# Axial divergence: how the curvature of the diffraction cone makes a powder line asymmetric

A powder reflection leaves the specimen as a cone, and a straight detector slit, as it scans, sweeps out a cylinder that meets that cone along a curve. I derive the recorded angle, the weight of each angle and the mean shift, then add a Soller slit.

## 1. Premises and conventions

- The goniometer axis is $z$. The specimen is a thin line on this axis, $-S\le s\le S$, uniformly illuminated.
- All incident rays run along $+x$, perpendicular to the axis, with a single wavelength.
- Each specimen element scatters into a cone of half-angle $2\theta$ about $+x$. The intensity per unit specimen height and unit azimuth $\alpha$ around the cone is a constant $J$.
- The detector slit is parallel to $z$, at distance $L$ from the axis, with half-height $H$ and vanishing width. Its angle $2\phi$ is measured from $+x$ in the equatorial plane, between 0 and 180°.
- A ray from height $s$ to height $z$ has axial offset $z-s$, and $h=|z-s|$.
- I take $0<2\theta<180^\circ$ with $H+S<L|\tan2\theta|$, and treat $2\theta=90^\circ$ separately.

The recorded shift is $\varepsilon=2\phi-2\theta$, in radians in all formulas.

## 2. The recorded angle

A ray from the specimen to the slit has components $(L\cos2\phi,\;L\sin2\phi,\;\pm h)$ and length $\sqrt{L^2+h^2}$. It lies on the cone if its unit vector has $x$ component $\cos2\theta$. Hence

$$\cos2\phi=\cos2\theta\,\sqrt{1+\frac{h^2}{L^2}}.\tag{1}$$

The right side has modulus below 1 when $h<L|\tan2\theta|$, which the premises ensure.

Put $u=h^2/L^2$ and $\varepsilon=e_1u+e_2u^2+\dots$ at fixed $2\theta$. The left side of (1) is $\cos2\theta\,(1-\varepsilon^2/2)-\varepsilon\sin2\theta+\dots$, and the right side is $\cos2\theta\,(1+u/2-u^2/8+\dots)$. Matching powers of $u$ gives

$$e_1=-\tfrac12\cot2\theta,\qquad e_2=\tfrac18\cot2\theta\,(1-\cot^22\theta).$$

To leading order, therefore,

$$\varepsilon=-\frac{h^2}{2L^2}\cot2\theta.\tag{2}$$

The shift is even in the axial offset, so rays going up and rays going down move the record to the same side. That is the origin of the asymmetry.

The side follows from (1) itself. For $2\theta<90^\circ$, a nonzero $h$ raises the cosine and $2\phi<2\theta$. For $2\theta>90^\circ$ the cosine becomes more negative and $2\phi>2\theta$. At $2\theta=90^\circ$ both sides of (1) vanish, so every ray is recorded at 90° and this asymmetry is absent.

## 3. How much intensity falls at each angle

The direction of a ray at azimuth $\alpha$ is

$$(\cos2\theta,\;\sin2\theta\cos\alpha,\;\sin2\theta\sin\alpha),$$

with $\alpha=0$ in the equatorial plane on the detector side. Comparing it with the components in section 2 gives two relations:

$$\tan2\phi=\tan2\theta\cos\alpha,\qquad \sin2\theta\,|\sin\alpha|=\frac{h}{\sqrt{L^2+h^2}}.$$

I differentiate the first:

$$\left|\frac{d\alpha}{d(2\phi)}\right|=\frac{1}{\cos^22\phi\,|\tan2\theta|\,|\sin\alpha|}.$$

The second relation replaces $|\sin\alpha|$, which turns the right side into $|\cos2\theta|\sqrt{L^2+h^2}/(h\cos^22\phi)$. Equation (1) says $|\cos2\theta|\sqrt{L^2+h^2}=L|\cos2\phi|$. What remains is

$$\left|\frac{d\alpha}{d(2\phi)}\right|=\frac{L}{h\,|\cos2\phi|}.\tag{3}$$

I also need the azimuth per unit offset. Differentiating (1) gives

$$\left|\frac{d(2\phi)}{dh}\right|=\frac{|\cos2\theta|\,h}{L^2\sqrt{1+h^2/L^2}\,\sin2\phi}.$$

Multiplying by (3) and using (1) once more,

$$\left|\frac{d\alpha}{dh}\right|=\frac{1}{L\,(1+h^2/L^2)\,\sin2\phi}.\tag{4}$$

At leading order this is the constant $1/(L\sin2\theta)$: equal steps of offset carry equal intensity.

## 4. Integration over specimen and slit

For a given upward offset $h$, a specimen element at $s$ contributes if $-S\le s\le S$ and $-H\le s+h\le H$. The allowed interval runs from $\max(-S,-H-h)$ to $\min(S,H-h)$. Its length is

$$W(h)=\min(2S,\;2H,\;H+S-h),\tag{5}$$

and it is zero once $h>H+S$. Because $2\min(S,H)=H+S-|H-S|$, the three regimes are

$$W(h)=\begin{cases}2\min(S,H), & 0\le h\le|H-S|\\ H+S-h, & |H-S|\le h\le H+S\\ 0, & h\ge H+S.\end{cases}$$

Downward offsets have the same overlap by reflection in the equatorial plane. Adding both directions and using (3),

$$I(2\phi)=\frac{2JL\,W(h)}{h\,|\cos2\phi|},\qquad h=L\sqrt{\frac{\cos^22\phi}{\cos^22\theta}-1}.\tag{6}$$

This is the Finger–Cox–Jephcoat weight, up to normalisation. It holds on the side of $2\theta$ found in section 2.

## 5. The normalised profile

From here I keep the leading order in $h^2/L^2$. Let

$$\kappa=\frac{|\cot2\theta|}{2L^2},\qquad |\varepsilon|=\kappa h^2 .$$

By (4) the intensity in $dh$ is proportional to $W(h)\,dh$. The integral of $W$ over both signs of the offset is the area of the rectangle of all pairs $(s,z)$, namely $4HS$. Since $d|\varepsilon|=2\kappa h\,dh$, the density of unit area is

$$p(\varepsilon)=\frac{2W(h)}{4HS}\,\frac{1}{2\kappa h}=\frac{W(h)}{4HS\,\kappa h}.\tag{7}$$

I read off its features.

**Near the Bragg angle.** For $H\ne S$ and $h<|H-S|$, $p=1/\bigl(2\max(H,S)\sqrt{\kappa|\varepsilon|}\bigr)$. This diverges at $\varepsilon=0$ but is integrable. The part of the line in this regime is $|H-S|/\max(H,S)$.

**Kink.** At $h=|H-S|$ the density is continuous, while the slope of $W$ changes from $0$ to $-1$. With $dh/d|\varepsilon|=1/(2\kappa h)$, the slope $dp/d|\varepsilon|$ jumps by

$$-\frac{1}{8HS\,\kappa^2(H-S)^2}.$$

For $H=S$ the first regime has zero length and the kink merges with the Bragg angle.

**Cutoff.** At $h=H+S$ the density reaches zero, so the tail ends at $|\varepsilon|=\kappa(H+S)^2$.

**Mean.** The heights $s$ and $z$ are independent and uniform at this order. Their means vanish and their mean squares are $S^2/3$ and $H^2/3$. Therefore $\langle h^2\rangle=(H^2+S^2)/3$, and

$$\langle\varepsilon\rangle=-\frac{H^2+S^2}{6L^2}\cot2\theta.\tag{8}$$

## 6. Adding a Soller slit

I place the Soller slit in the diffracted beam. Its thin absorbing blades lie perpendicular to $z$, have spacing $d$ and radial length $l$, and cover the full beam height. I average over the axial position of the stack within one spacing. My convention for the nominal opening $\Delta$ is the full angle, $\tan(\Delta/2)=d/l$.

A ray with offset $h$ rises or falls by $hl/L$ along the blades. It passes if its entry height leaves that much room, which is a fraction $1-hl/(Ld)$ of the spacing. Thus

$$T(h)=\max\!\left(0,\,1-\frac hb\right),\qquad b=L\tan\frac{\Delta}{2}.\tag{9}$$

The weight $W$ becomes $WT$, and the cutoff moves to the smaller of $b$ and $H+S$.

Write $c=H+S$ and $k=|H-S|$, and take $k\le b\le c$. Up to $h=b$, $W$ equals $c-h$, minus $k-h$ where $h<k$. The normalisation is

$$N=2\int_0^b(c-h)\Bigl(1-\frac hb\Bigr)dh-2\int_0^k(k-h)\Bigl(1-\frac hb\Bigr)dh$$

$$=cb-\frac{b^2}{3}-k^2+\frac{k^3}{3b}.\tag{10}$$

The same two integrals with an extra factor $h^2$ give

$$M=\frac{cb^3}{6}-\frac{b^4}{10}-\frac{k^4}{6}+\frac{k^5}{10b}.\tag{11}$$

So $\langle h^2\rangle=M/N$, the mean shift is $-(M/N)\cot2\theta/(2L^2)$, and the transmitted fraction of the line is $N/(4HS)$.

## 7. Illustration: the silicon 111 line with two Soller slits

I represent silicon by a cubic model crystal with an assumed lattice parameter of 5.4 Å, and I use an assumed wavelength of 1.5 Å. The 111 spacing is $a/\sqrt3$, and Bragg's law gives $2\theta=$ 27.84°. The assumed instrument has $L=$ 240 mm, $S=$ 5 mm and $H=$ 8 mm. The results belong to this model.

The openings 2.5° and 5° give $b=$ 5.24 mm and 10.5 mm. Both lie between $k=$ 3.0 mm and $c=$ 13 mm, so (10) and (11) apply. Shifts are in thousandths of a degree, from the leading-order formulas.

| Soller slit | End of tail | Mean shift | Transmitted fraction |
|---|---:|---:|---:|
| none | −159 | −27.9 | 1 |
| 5° | −103 | −13.1 | 0.572 |
| 2.5° | −25.8 | −4.14 | 0.323 |

The kink sits at −8.48 in all three cases, since $k<b$.

The tail on the low-angle side becomes shorter and weaker as the Soller slit narrows. The curves show the density (7), multiplied by $T(h)$ where a slit is present, for $2\theta=$ 27.84°, $L=$ 240 mm, $S=$ 5 mm and $H=$ 8 mm; they are not renormalised, so a slit also lowers the area. The plot stops just short of the Bragg angle, where the density diverges.

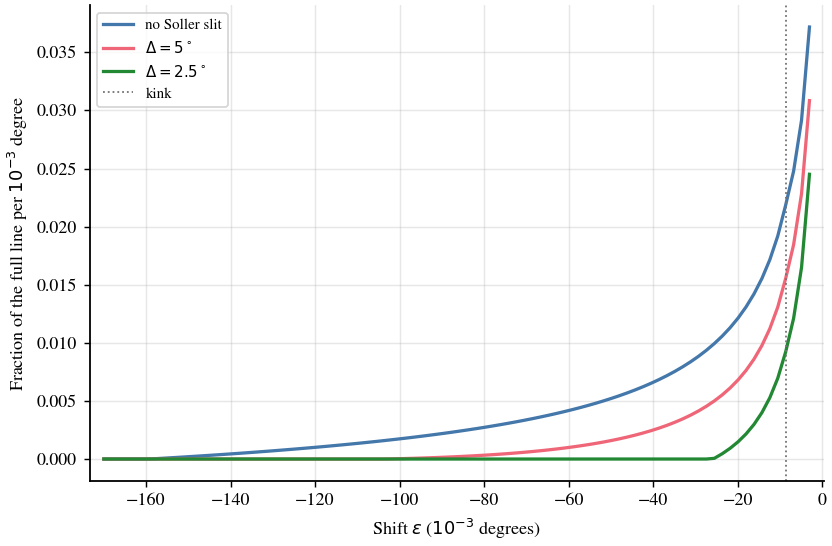

As a check on the expansion, I average the shift from (1) for the 5° slit with the azimuth measure (4), keeping $W$ and $T$. This gives −13.1, within one per cent of the table entry.

Going from 5° to 2.5° shortens the tail by a factor 4.00 and reduces the mean shift by a factor 3.17. For constant $W$ the mean square offset would be $b^2/6$ and the two factors would agree; the fall of $W$ beyond the kink makes the second one smaller. The narrower slit passes 0.565 of the intensity passed by the wider one.

If I read the mean position as the Bragg angle, the spacing comes out wrong. Differentiating $\lambda=2d_{111}\sin\theta$ at fixed wavelength gives

$$\frac{\delta d_{111}}{d_{111}}=-\frac{\langle\varepsilon\rangle}{2}\cot\theta .$$

The spacing is overestimated by 463 parts per million with the 5° slit and by 146 parts per million with the 2.5° slit.